\section*{Branching-plane update without coupling vectors}

\noindent\textbf{Conventions.} All vectors are real columns of $n\ge 3$ orthonormal nuclear displacement coordinates $\mathbf q$, and $\nabla$ acts on these coordinates. The lower and upper adiabatic energies are $E_0$ and $E_1$, their gap is $\Delta=E_1-E_0$, and their mean is $\bar E=(E_0+E_1)/2$. The electronic Hamiltonian is a two-state model in a basis that does not depend on $\mathbf q$:
\begin{equation}
H(\mathbf q)=\bar E(\mathbf q)\,\mathbf 1+
\left(\begin{array}{cc}\delta & w\\ w & -\delta\end{array}\right),
\qquad \delta=\mathbf a\cdot\mathbf q,\quad w=\mathbf b\cdot\mathbf q .
\label{model}
\end{equation}
The origin is a crossing point. The constant vectors $\mathbf a$ and $\mathbf b$ are linearly independent and span the branching plane $\Pi$. The linear form of $\delta$ and $w$ is the first-order premise of the whole chain. All gradients are taken at geometries with $\Delta>0$.

\subsection*{Problem 1: two vectors, one plane}
Write $\delta=\rho\cos\varphi$ and $w=\rho\sin\varphi$ with $\rho>0$. Find the gradient difference $\mathbf g=\nabla(E_1-E_0)$ and the coupling vector $\mathbf h=\langle\psi_0|\nabla H|\psi_1\rangle$. Show that they span $\Pi$ at every geometry with $\rho>0$.

\paragraph{Solution.}
The eigenvalues of (\ref{model}) are $\bar E\pm\rho$, so $\Delta=2\rho=2\sqrt{\delta^2+w^2}$. Differentiation gives
\begin{equation}
\mathbf g=\frac{2(\delta\,\mathbf a+w\,\mathbf b)}{\rho}
=2(\cos\varphi\,\mathbf a+\sin\varphi\,\mathbf b).
\label{g}
\end{equation}
The eigenvectors are $\psi_1=(\cos\frac{\varphi}{2},\sin\frac{\varphi}{2})^T$ and $\psi_0=(-\sin\frac{\varphi}{2},\cos\frac{\varphi}{2})^T$. The term $\nabla\bar E\,\mathbf 1$ drops out of $\mathbf h$ because the two are orthogonal. The remaining matrix elements give
\begin{equation}
\mathbf h=-\sin\varphi\,\mathbf a+\cos\varphi\,\mathbf b .
\label{h}
\end{equation}
The coefficients of $\mathbf g$ and $\mathbf h$ in terms of $\mathbf a$ and $\mathbf b$ have the determinant $2(\cos^2\varphi+\sin^2\varphi)=2$. It is nonzero, so $\mathbf g$ and $\mathbf h$ are independent and span $\Pi$. Both vectors turn with $\varphi$, while the plane stays fixed.

\subsection*{Problem 2: what gradient differences reveal}
Let $\mathbf x_k=\mathbf g_k/|\mathbf g_k|$ be the normalised gradient difference at geometry $k$, where the angle is $\varphi_k$. When do $\mathbf x_{k-1}$ and $\mathbf x_k$ determine $\Pi$?

\paragraph{Solution.}
By (\ref{g}) both vectors lie in $\Pi$, and neither $\mathbf g$ vanishes, because $\cos\varphi$ and $\sin\varphi$ have no common zero. The determinant of the coefficients of $\mathbf g_{k-1}/2$ and $\mathbf g_k/2$ is
\begin{equation}
\cos\varphi_{k-1}\sin\varphi_k-\sin\varphi_{k-1}\cos\varphi_k
=\sin(\varphi_k-\varphi_{k-1}).
\label{det}
\end{equation}
The two vectors therefore determine $\Pi$ exactly when $\varphi_k-\varphi_{k-1}$ is not a multiple of $\pi$. If it is a multiple of $\pi$, the vectors are collinear, and the second direction has to be carried over from earlier steps. A stored unit vector $\mathbf y_{k-1}$ does this.

\subsection*{Problem 3: the update}
Let $\mathbf x_{k-1},\mathbf y_{k-1}$ be an orthonormal basis of $\Pi$, and let $\mathbf x_k$ be the new normalised gradient difference. Find the unit vector $\mathbf y_k$ in $\Pi$ that is orthogonal to $\mathbf x_k$. Show that the resulting projector equals the one built from $\mathbf h_k$.

\paragraph{Solution.}
Put $\mathbf y_k=A\,\mathbf x_{k-1}+B\,\mathbf y_{k-1}$. Orthogonality to $\mathbf x_k$ requires
\begin{equation}
A\,(\mathbf x_{k-1}\cdot\mathbf x_k)+B\,(\mathbf y_{k-1}\cdot\mathbf x_k)=0 ,
\end{equation}
so $(A,B)$ is proportional to $(\mathbf y_{k-1}\cdot\mathbf x_k,\,-\mathbf x_{k-1}\cdot\mathbf x_k)$. Normalisation gives
\begin{equation}
\mathbf y_k=\frac{(\mathbf y_{k-1}\cdot\mathbf x_k)\,\mathbf x_{k-1}
-(\mathbf x_{k-1}\cdot\mathbf x_k)\,\mathbf y_{k-1}}
{\sqrt{(\mathbf y_{k-1}\cdot\mathbf x_k)^2+(\mathbf x_{k-1}\cdot\mathbf x_k)^2}} .
\label{update}
\end{equation}
The solution is unique up to its sign. The radicand is the squared length of the projection of $\mathbf x_k$ onto the stored plane. It equals 1 here, because $\mathbf x_k$ lies in $\Pi$. If the stored plane differs from $\Pi$, the root still normalises $\mathbf y_k$, and the numerator is still orthogonal to $\mathbf x_k$, provided that the radicand is nonzero.

The projector onto the complement of the plane is
\begin{equation}
\mathbf P_k=\mathbf 1-\mathbf x_k\mathbf x_k^T-\mathbf y_k\mathbf y_k^T .
\label{P}
\end{equation}
The construction from the coupling vector uses
\begin{equation}
\mathbf y_k^{(h)}=\frac{\mathbf h_k-(\mathbf x_k\cdot\mathbf h_k)\,\mathbf x_k}
{|\mathbf h_k-(\mathbf x_k\cdot\mathbf h_k)\,\mathbf x_k|} .
\label{yh}
\end{equation}
This is also a unit vector of $\Pi$ orthogonal to $\mathbf x_k$, so $\mathbf y_k^{(h)}=\pm\mathbf y_k$. The sign cancels in $\mathbf y_k\mathbf y_k^T$, and the two projectors are equal. No coupling vector enters (\ref{update}).

\subsection*{Problem 4: a wrong starting plane}
Suppose that $\mathbf y_{k-1}$ is orthogonal to $\mathbf x_{k-1}$ but is tilted out of $\Pi$ by an angle $\alpha_{k-1}$ with $0\le\alpha_{k-1}<\pi/2$. Find the tilt $\alpha_k$ after one update.

\paragraph{Solution.}
Let $\mathbf e$ be a unit vector of $\Pi$ orthogonal to $\mathbf x_{k-1}$, and $\mathbf n$ a unit vector orthogonal to $\Pi$, with signs such that
\begin{equation}
\mathbf y_{k-1}=\cos\alpha_{k-1}\,\mathbf e+\sin\alpha_{k-1}\,\mathbf n,
\qquad
\mathbf x_k=\cos\beta_k\,\mathbf x_{k-1}+\sin\beta_k\,\mathbf e .
\end{equation}
The scalar products in (\ref{update}) are $\mathbf y_{k-1}\cdot\mathbf x_k=\cos\alpha_{k-1}\sin\beta_k$ and $\mathbf x_{k-1}\cdot\mathbf x_k=\cos\beta_k$. The numerator of (\ref{update}) becomes
\begin{equation}
\cos\alpha_{k-1}\,(\sin\beta_k\,\mathbf x_{k-1}-\cos\beta_k\,\mathbf e)
-\cos\beta_k\sin\alpha_{k-1}\,\mathbf n .
\end{equation}
Its part in $\Pi$ has length $\cos\alpha_{k-1}$, and its part along $\mathbf n$ has length $|\cos\beta_k|\sin\alpha_{k-1}$. The common denominator cancels in their ratio:
\begin{equation}
\tan\alpha_k=|\cos\beta_k|\tan\alpha_{k-1}
=|\mathbf x_{k-1}\cdot\mathbf x_k|\,\tan\alpha_{k-1} .
\label{tilt}
\end{equation}
The tilt never grows. A quarter turn of $\mathbf x$ removes it in one update, and a step that leaves $\mathbf x$ collinear does not change it. If $|\cos\beta_j|\le c<1$ holds at every step, then $\tan\alpha_k\le c^k\tan\alpha_0$, and the stored plane converges to $\Pi$.

The angle $\beta_k$ between successive gradient differences is varied from zero to a quarter turn in the plot of (\ref{tilt}), with the previous tilt $\alpha_{k-1}$ held fixed along each curve at the labelled value. Every curve starts at $\alpha_k=\alpha_{k-1}$ and falls to zero at the quarter turn. The largest initial tilt persists over most of the range and drops steeply only near its end.

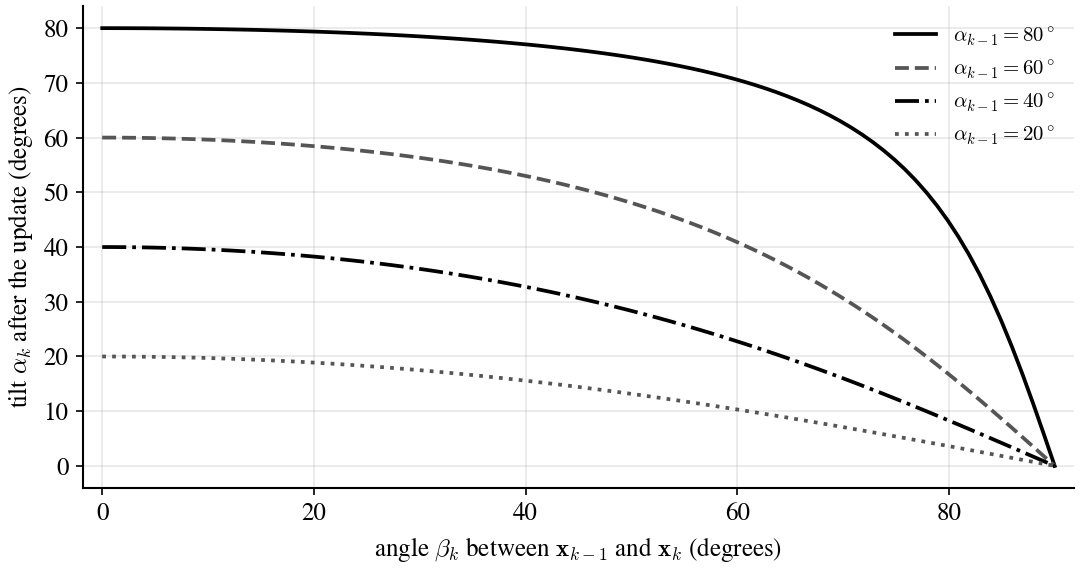

\subsection*{Problem 5: a step towards the seam minimum}
With a constant $\kappa>0$, take the step
\begin{equation}
\mathbf q_{k+1}=\mathbf q_k-\frac{\Delta_k}{|\mathbf g_k|}\,\mathbf x_k
-\frac{1}{\kappa}\,\mathbf P_k\nabla\bar E(\mathbf q_k).
\label{step}
\end{equation}
(a) Show that the step closes the linearised gap. (b) Start the update without a coupling vector. (c) Show that a convergent sequence ends at a stationary point of $\bar E$ on the seam if the tilt tends to zero. (d) Count the multiplications for $\mathbf y_k$ and for $\mathbf P_k\mathbf v$, with $\mathbf v$ a given vector.

\paragraph{Solution.}
(a) Since $\mathbf P_k\mathbf x_k=0$, the second part of the step is orthogonal to $\mathbf g_k$. The linearised gap after the step is $\Delta_k+\mathbf g_k\cdot(\mathbf q_{k+1}-\mathbf q_k)=\Delta_k-\Delta_k=0$.

(b) Use the mean gradient at the first geometry:
\begin{equation}
\mathbf y_0=\frac{\nabla\bar E-(\mathbf x_0\cdot\nabla\bar E)\,\mathbf x_0}
{|\nabla\bar E-(\mathbf x_0\cdot\nabla\bar E)\,\mathbf x_0|} ,
\label{start}
\end{equation}
provided that the numerator is nonzero. Then $\nabla\bar E$ lies in the span of $\mathbf x_0$ and $\mathbf y_0$, so $\mathbf P_0\nabla\bar E=0$, and the first step consists of the gap-closing part alone.

(c) The two parts of the step are orthogonal, so both tend to zero when the step does. By (\ref{g}), $|\mathbf g_k|\le 2(|\mathbf a|+|\mathbf b|)$, hence $\Delta_k\to0$. Let $\bar E$ be continuously differentiable. With vanishing tilt, $\mathbf P_k$ tends to the projector $\mathbf P$ onto the complement of $\Pi$, and $\mathbf P\nabla\bar E=0$ at the limit. A displacement $\mathbf t$ along the seam obeys $\mathbf a\cdot\mathbf t=\mathbf b\cdot\mathbf t=0$, so $\mathbf P\mathbf t=\mathbf t$ and $\mathbf t\cdot\nabla\bar E=\mathbf t\cdot\mathbf P\nabla\bar E=0$. This is stationarity on the seam.

(d) The vector $\mathbf y_k$ takes two scalar products and two scalings, which is $4n$ multiplications. The product $\mathbf P_k\mathbf v=\mathbf v-(\mathbf x_k\cdot\mathbf v)\mathbf x_k-(\mathbf y_k\cdot\mathbf v)\mathbf y_k$ takes another $4n$. Together they need $8n$ multiplications, apart from the scalar operations that form the two normalised coefficients in (\ref{update}), and no $n\times n$ matrix is stored.

\subsection*{Problem 6: the S$_1$/S$_0$ seam of an ammonia model}
Consider a model of the process gas ammonia near an assumed planar S$_1$/S$_0$ crossing. The coordinates are the stretch $q_1$ of one N--H bond, an out-of-plane displacement $q_2$ and an in-plane deformation $q_3$ of the remaining NH$_2$ group. They are treated as orthonormal, and the other internal coordinates are frozen. The two basis states are assumed to have opposite parity under reflection in the molecular plane. The mean energy, measured from the crossing at the origin, is $\bar E=\mathbf c\cdot\mathbf q+\frac12\kappa|\mathbf q|^2$.

The assumed parameters are $a_1=2$, $a_3=1.5$, $b_2=1$, $c_1=1$ and $c_3=-0.5$, all in eV/\AA, and $\kappa=10$ eV/\AA$^2$. The first geometry is $\mathbf q_0=(0.1,\,0.3,\,0)$ \AA. Carry out two steps of (\ref{step}) with the start (\ref{start}), and compare the projector at $\mathbf q_2$ with the one built from $\mathbf h_2$.

\paragraph{Solution.}
Reflection changes the sign of $q_2$. The mean energy and $\delta$ are even and $w$ is odd, so $\mathbf a=(a_1,0,a_3)^T$, $\mathbf b=(0,b_2,0)^T$ and $\mathbf c=(c_1,0,c_3)^T$. The seam of the model is the line through the origin along
\begin{equation}
\mathbf n=\frac{(-a_3,\,0,\,a_1)^T}{\sqrt{a_1^2+a_3^2}} .
\end{equation}

\emph{First geometry.} Equations (\ref{g}) and (\ref{start}) give
\begin{equation}
\begin{array}{l}
\mathbf x_0=(0.686,\;0.514,\;0.514)^T,\\[2pt]
\mathbf y_0=(0.0710,\;0.656,\;-0.751)^T .
\end{array}
\end{equation}

\emph{First update.} At $\mathbf q_1$ the new gradient difference gives
\begin{equation}
\begin{array}{l}
\mathbf x_1=(-0.773,\;0.258,\;-0.580)^T,\\[2pt]
\mathbf y_0\cdot\mathbf x_1=0.550,\qquad \mathbf x_0\cdot\mathbf x_1=-0.696,
\end{array}
\end{equation}
and (\ref{update}) yields
\begin{equation}
\mathbf y_1=(0.481,\;0.834,\;-0.270)^T .
\end{equation}

\emph{Second update.} The step (\ref{step}) with $\mathbf P_1$ leads to $\mathbf q_2$, where (\ref{update}) is applied again. The tilt follows from $\sin\alpha_k=|\mathbf n\cdot\mathbf y_k|$:

\begin{center}
\begin{tabular}{cccc}
\hline
$k$ & $\Delta_k$ (eV) & $\mathbf x_{k-1}\cdot\mathbf x_k$ & $\alpha_k$ (degrees)\\
\hline
0 & $0.721$ & --- & $40.0$\\
1 & $0.668$ & $-0.696$ & $30.3$\\
2 & $0.415$ & $-0.696$ & $22.2$\\
\hline
\end{tabular}
\end{center}

The gap falls at both steps, and the tilt angles obey (\ref{tilt}).

\emph{Comparison with the coupling vector.} Let $\mathbf P^{(h)}$ be the projector at $\mathbf q_2$ built from (\ref{h}) and (\ref{yh}). With three coordinates, each projector has a single direction. These directions enclose the angle $\alpha_2$, so
\begin{equation}
\mathrm{tr}\,(\mathbf P_2\mathbf P^{(h)})=\cos^2\alpha_2=0.858 .
\end{equation}
The projected mean gradients at $\mathbf q_2$ have the lengths
\begin{equation}
|\mathbf P_2\nabla\bar E|=0.665\ \mathrm{eV/\mbox{\AA}},\qquad
|\mathbf P^{(h)}\nabla\bar E|=1.12\ \mathrm{eV/\mbox{\AA}} .
\end{equation}
On the seam, $\mathbf q=\sigma\mathbf n$ and $\bar E=\sigma\,\mathbf c\cdot\mathbf n+\frac12\kappa\sigma^2$, with its minimum at $\sigma^*=-\mathbf c\cdot\mathbf n/\kappa=0.100$ \AA. Since $\mathbf P^{(h)}\nabla\bar E=\kappa(\mathbf n\cdot\mathbf q_2-\sigma^*)\,\mathbf n$, the second length divided by $\kappa$ is the remaining distance along the seam, 0.112 \AA.

The difference between the projectors stems from the start (\ref{start}) alone. If $\mathbf y_0$ is instead built once from $\mathbf h_0$, then $\alpha_0=0$. Two updates with the same $\mathbf x_1$ and $\mathbf x_2$ then give $\mathbf P_2=\mathbf P^{(h)}$, with no coupling vector computed at $\mathbf q_1$ or $\mathbf q_2$. With the start from the mean gradient, each further update multiplies $\tan\alpha$ by $|\mathbf x_{k-1}\cdot\mathbf x_k|$, and the projector approaches the same $\mathbf P^{(h)}$ as long as these factors stay below a bound smaller than 1.